# Lower bound on the unresolved input window of a bistable circuit

## Problem

A clocked comparator in a flash analogue-to-digital converter samples the difference between its input and a reference, then regenerates this difference into a logic level. The input crosses the reference a time $u$ before the strobe edge; a negative $u$ means a crossing after the edge.

1. Show that, at a time $t$ after the strobe, the values of $u$ without a valid output include an interval of length at least $(D/K)\,e^{-Lt}$. Here $L$, $K$ and $D$ are the constants defined in the premises.
2. Show that the decision time has no finite upper bound over $u$.
3. Show that the bound in part 1 cannot be improved from these premises.
4. Evaluate the bound for a model comparator and compare it with the window found by solving that model.

## Premises and conventions

The strobe edge is at $t=0$. The vector $x(t)\in\mathbb{R}^n$ holds all state variables of the circuit, expressed as voltages, and $|\cdot|$ is the Euclidean norm.

**P1. Dynamics.** For $t\ge 0$ the circuit obeys
$$\frac{dx}{dt}=f(x,t),$$
where $f$ is continuous. Solutions exist for all $t\ge0$ and stay in a set $X\subset\mathbb{R}^n$. On this set
$$|f(x,t)-f(y,t)|\le L\,|x-y| ,\qquad L>0 .$$
The explicit dependence on $t$ admits clock waveforms, which are the same for every $u$.

**P2. Input.** After the strobe the input is disconnected, so $u$ acts through the latched state $x(0)=\xi(u)$ alone. The parameter $u$ runs over an interval $[a,b]$, and
$$|\xi(u)-\xi(u')|\le K\,|u-u'| ,\qquad K>0 .$$

**P3. Valid outputs.** The states read as logic 0 form a set $P\subset X$, and those read as logic 1 form a set $Q\subset X$. Their distance is positive:
$$|p-q|\ge D>0\quad\text{for all }p\in P,\ q\in Q .$$
An input $u$ is *unresolved at time $t$* if $x(t;u)$ lies in neither $P$ nor $Q$.

**P4. Both outcomes occur.** There is a time $t_0\ge 0$ such that, for all $t\ge t_0$, one endpoint of $[a,b]$ gives a state in $P$ and the other a state in $Q$. The labels are chosen so that $a$ leads to $P$ and $b$ to $Q$.

The distance $D$ is measured in state space. If the logic value is read from one node voltage, and the valid ranges of that voltage are $\Delta v$ apart, then $D=\Delta v$ may be used, because one component of a vector never exceeds its norm. If it is read from the difference of two node voltages, both contained in $x$, the Cauchy–Schwarz inequality gives
$$|(x_1-x_2)-(y_1-y_2)|\le\sqrt2\,|x-y| ,$$
and $D=\Delta v/\sqrt2$ may be used. If the differential voltage is itself the single state variable, then $D=\Delta v$.

## Solution to part 1

### Step 1: two trajectories separate at a limited rate

Take two inputs $u,u'$ and write $e(t)=|x(t;u)-x(t;u')|$. Integrating P1 for both trajectories and subtracting gives
$$x(t;u)-x(t;u')=\xi(u)-\xi(u')+\int_0^t\big[f(x(s;u),s)-f(x(s;u'),s)\big]ds .$$
The triangle inequality and the Lipschitz condition then give
$$e(t)\le e(0)+L\int_0^t e(s)\,ds\equiv E(t).$$
The function $E$ is differentiable, with $E(0)=e(0)$ and
$$\frac{dE}{dt}=L\,e(t)\le L\,E(t).$$
Therefore
$$\frac{d}{dt}\left[E(t)e^{-Lt}\right]=\left(\frac{dE}{dt}-LE\right)e^{-Lt}\le0 .$$
Integration from $0$ to $t$ yields $E(t)\le e(0)e^{Lt}$, and since $e(t)\le E(t)$,
$$e(t)\le e(0)\,e^{Lt}.$$
With P2 this becomes
$$\boxed{|x(t;u)-x(t;u')|\le K e^{Lt}\,|u-u'|}\tag{1}$$
At each fixed $t$, the state is thus a continuous function of $u$.

### Step 2: a gap in state space requires a gap in input timing

Fix $t\ge t_0$ and write $F(u)=x(t;u)$. Let $\bar P$ and $\bar Q$ be the closures of $P$ and $Q$ in $\mathbb{R}^n$. Taking limits of points in $P$ and $Q$ preserves $|p-q|\ge D$, so the closures are also at least $D$ apart.

Define $u_2$ as the smallest $u\in[a,b]$ with $F(u)\in\bar Q$. It exists because the set of such $u$ is closed, by continuity of $F$, and contains $b$.

Next define $u_1$ as the largest $u\in[a,u_2]$ with $F(u)\in\bar P$. It exists because the set of such $u$ is closed and contains $a$. The two points differ, since $\bar P$ and $\bar Q$ have no common point. Hence $u_1<u_2$.

Consider any $u$ with $u_1<u<u_2$:

- $F(u)\notin\bar Q$, because $u$ is smaller than $u_2$.
- $F(u)\notin\bar P$, because $u$ is larger than $u_1$ and lies in $[a,u_2]$.

Every input in the open interval $(u_1,u_2)$ is therefore unresolved at time $t$.

### Step 3: length of the interval

The states at the two ends belong to $\bar P$ and $\bar Q$. Their separation is at least $D$, while inequality (1) limits it from above:
$$D\le |F(u_2)-F(u_1)|\le K e^{Lt}(u_2-u_1).$$
Division by $Ke^{Lt}$ gives
$$\boxed{u_2-u_1\ge \frac{D}{K}\,e^{-Lt}\qquad (t\ge t_0)}\tag{2}$$
This proves part 1. The units agree: $D$ is in volts, $K$ in volts per second and $D/K$ in seconds.

### A necessary waiting time

Suppose that the total length of unresolved timings at $t\ge t_0$ is to be no greater than $w>0$. Inequality (2) then requires $(D/K)e^{-Lt}\le w$. Taking logarithms gives
$$t\ge\frac1L\ln\frac{D}{Kw}. \tag{3}$$
This condition is necessary. It does not by itself guarantee that the window is as small as $w$, because (2) is a lower bound.

## Solution to part 2

Define the decision time $\tau(u)$ as the infimum of the times $T\ge0$ for which $x(t;u)\in P\cup Q$ at every $t\ge T$. If there is no such $T$, set $\tau(u)=\infty$.

Suppose that a finite number $T$ satisfied $\tau(u)\le T$ for all $u\in[a,b]$. Choose a time $t>T$ with $t\ge t_0$. Every input would then be resolved at $t$. But (2) supplies an interval of positive length whose inputs are unresolved at that same $t$. This contradiction proves
$$\boxed{\sup_{u\in[a,b]}\tau(u)=\infty.}$$

A stronger conclusion follows if two properties are added. Let $P$ and $Q$ be open relative to $X$, and let a trajectory that has entered either set remain in it. Define
$$U_P=\{u:\ x(t;u)\in P\text{ for some }t\ge0\},$$
and define $U_Q$ in the same way.

- Both sets are non-empty by P4.
- Both are open relative to $[a,b]$: if $x(t;u)\in P$, continuity in $u$ puts $x(t;u')$ in $P$ for all $u'$ near $u$, and the same holds for $Q$.
- They are disjoint. An input in both would, after the later of its two entry times, have its state in $P$ and $Q$ together, which P3 forbids.

An interval is connected, so it is not the union of two disjoint, non-empty, relatively open sets. At least one $u\in[a,b]$ therefore belongs to neither set, and for this input the comparator never decides.

Additional latch stages or a detector of undecided states enlarge the vector $x$. If the enlarged circuit satisfies P1–P4 with its own $L$, $K$ and $D$, its decision time has no finite upper bound. If its sets $P$ and $Q$ also have the two added properties, at least one input leaves it undecided forever.

## Solution to part 3

Consider the scalar circuit equation and latched state
$$\frac{dx}{dt}=Lx,\qquad x(0)=Ku,$$
with $P=\{x<-D/2\}$ and $Q=\{x>D/2\}$. Let $u$ run over $[-D/K,\,D/K]$. The end states start at $\mp D$ and move away from zero, so P4 holds with $t_0=0$. The other premises hold with the stated constants.

The solution is $x(t;u)=Ku\,e^{Lt}$. An input is unresolved exactly when $|Ku|e^{Lt}\le D/2$, or
$$|u|\le\frac{D}{2K}e^{-Lt}.$$
This interval has length $(D/K)e^{-Lt}$, equal to the bound. No larger lower bound in terms of $L$, $K$, $D$ and $t$ can therefore follow from P1–P4.

## Solution to part 4: a flash-converter comparator

### Model

The differential latch voltage $v$ is the single state variable. Its capacitance is $C$, and the net regenerative current is modelled by
$$C\frac{dv}{dt}=G\,v\left(1-\frac{|v|}{V_m}\right),\qquad |v|\le V_m .$$
Here $G$ is the net transconductance at balance and $\pm V_m$ are the final latch voltages. With $\lambda=G/C$, the right-hand side of $dv/dt=f(v)$ has the derivative
$$f'(v)=\lambda\left(1-\frac{2|v|}{V_m}\right).$$
At $v=0$ this follows from $f(v)/v=\lambda(1-|v|/V_m)\to\lambda$. On $|v|\le V_m$ the derivative lies between $-\lambda$ and $\lambda$. The mean value theorem then gives the Lipschitz constant
$$L=\lambda=\frac GC .$$
Since $f(\pm V_m)=0$, the end voltages are constant solutions. Uniqueness, which follows from Step 1 with $e(0)=0$, prevents other trajectories from crossing them.

The input ramp has slope $S$, and an ideal memoryless preamplifier has gain $A$. At the strobe the input exceeds the reference by $Su$, so
$$v(0)=ASu,\qquad K=AS .$$
The range of $u$ is $[-U,U]$ with $U=V_m/K$. Valid outputs are $v<-V_h$ and $v>V_h$, where $0<V_h<V_m$, so $D=2V_h$. The end inputs start at $\mp V_m$ and remain there. P4 thus holds with $t_0=0$.

### Window of the model

For $0<v(0)<V_m$, separation of variables gives
$$\int_{v(0)}^{v(t)}\frac{dv}{v(1-v/V_m)}=\lambda t
\quad\Longrightarrow\quad
\frac{v(t)}{V_m-v(t)}=\frac{v(0)}{V_m-v(0)}\,e^{\lambda t}.$$
The final voltage increases with the initial voltage. Set $v(t)=V_h$, $\eta=V_h/V_m$ and $q=e^{-\lambda t}$. The initial voltage $v_e$ at the edge of the unresolved range satisfies
$$\frac{v_e}{V_m-v_e}=\frac{\eta q}{1-\eta}
\quad\Longrightarrow\quad
v_e=\frac{V_h q}{1-\eta+\eta q}.$$
The equation is odd in $v$, so the unresolved range is $|v(0)|\le v_e$. Division by $K$ gives its length in timing:
$$W(t)=\frac{2v_e}{K}=\frac DK\,\frac{e^{-\lambda t}}{1-\eta+\eta e^{-\lambda t}}. \tag{4}$$
The denominator equals $1-\eta(1-q)$, which is at most 1. Hence $W(t)\ge(D/K)e^{-Lt}$, as (2) requires. The ratio of $W$ to the bound tends to $1/(1-\eta)$ as $t\to\infty$.

### Numbers

The input slope is $S=$ 1 V/ns, and the output is read $t=$ 250 ps after the strobe. The model parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Preamplifier gain $A$ | 4 |
| Net transconductance $G$ | 1 mA/V |
| Latch capacitance $C$ | 20 fF |
| Final latch voltage $V_m$ | 0.8 V |
| Valid-output threshold $V_h$ | 0.6 V |

The constants of the theorem follow:

- $1/L=C/G=$ 20 ps
- $K=AS=$ 4 V/ns
- $D=2V_h=$ 1.20 V
- $U=V_m/K=$ 200 ps

The exponent is $Lt=$ 12.5, and inequality (2) gives
$$u_2-u_1\ge\frac DK e^{-Lt}=\text{1.12 fs}.$$
Multiplication by $S$ converts this to an input-voltage interval of at least 1.12 × 10⁻⁶ V around the reference.

Equation (4) gives the window of this model as 4.47 fs, which is 4.00 times the lower bound. If $u$ is uniformly distributed over $[-U,U]$, the unresolved fraction of decisions is $W/(2U)=$ 1.12 × 10⁻⁵; the theorem alone guarantees a fraction of at least 2.79 × 10⁻⁶.

For a target window of $w=$ 0.01 fs, condition (3) requires
$$t\ge\frac1L\ln\frac{D}{Kw}=\text{344 ps}.$$
At any finite reading time a timing window of positive length remains, and at $u=0$ the model latch stays at $v=0$ and never decides.

The comparison of the model window (4) with the lower bound (2) is plotted against the reading time $t$, with $1/L=$ 20 ps, $K=$ 4 V/ns, $V_m=$ 0.8 V and $V_h=$ 0.6 V held fixed. Both lengths are equal at $t=0$; later the model window lies above the bound, by a factor that tends to $1/(1-\eta)=$ 4, so the two curves become parallel on the logarithmic scale. The bound falls to the target $w$ at 344 ps, and the model window reaches it only later, which shows that condition (3) is necessary but not sufficient.

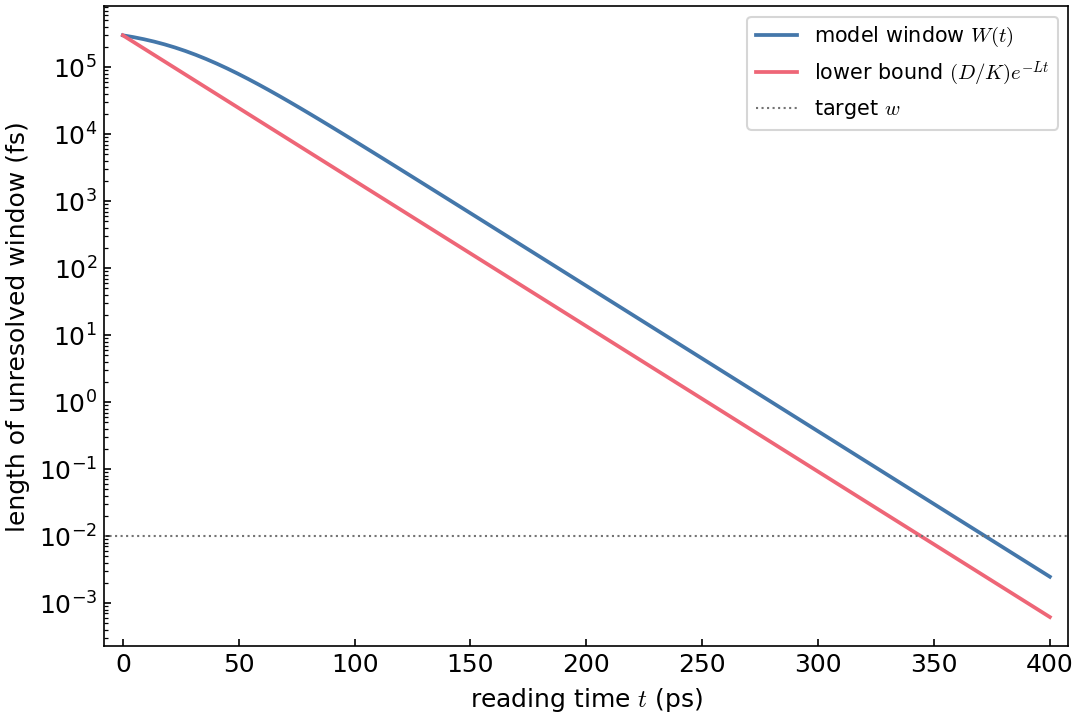

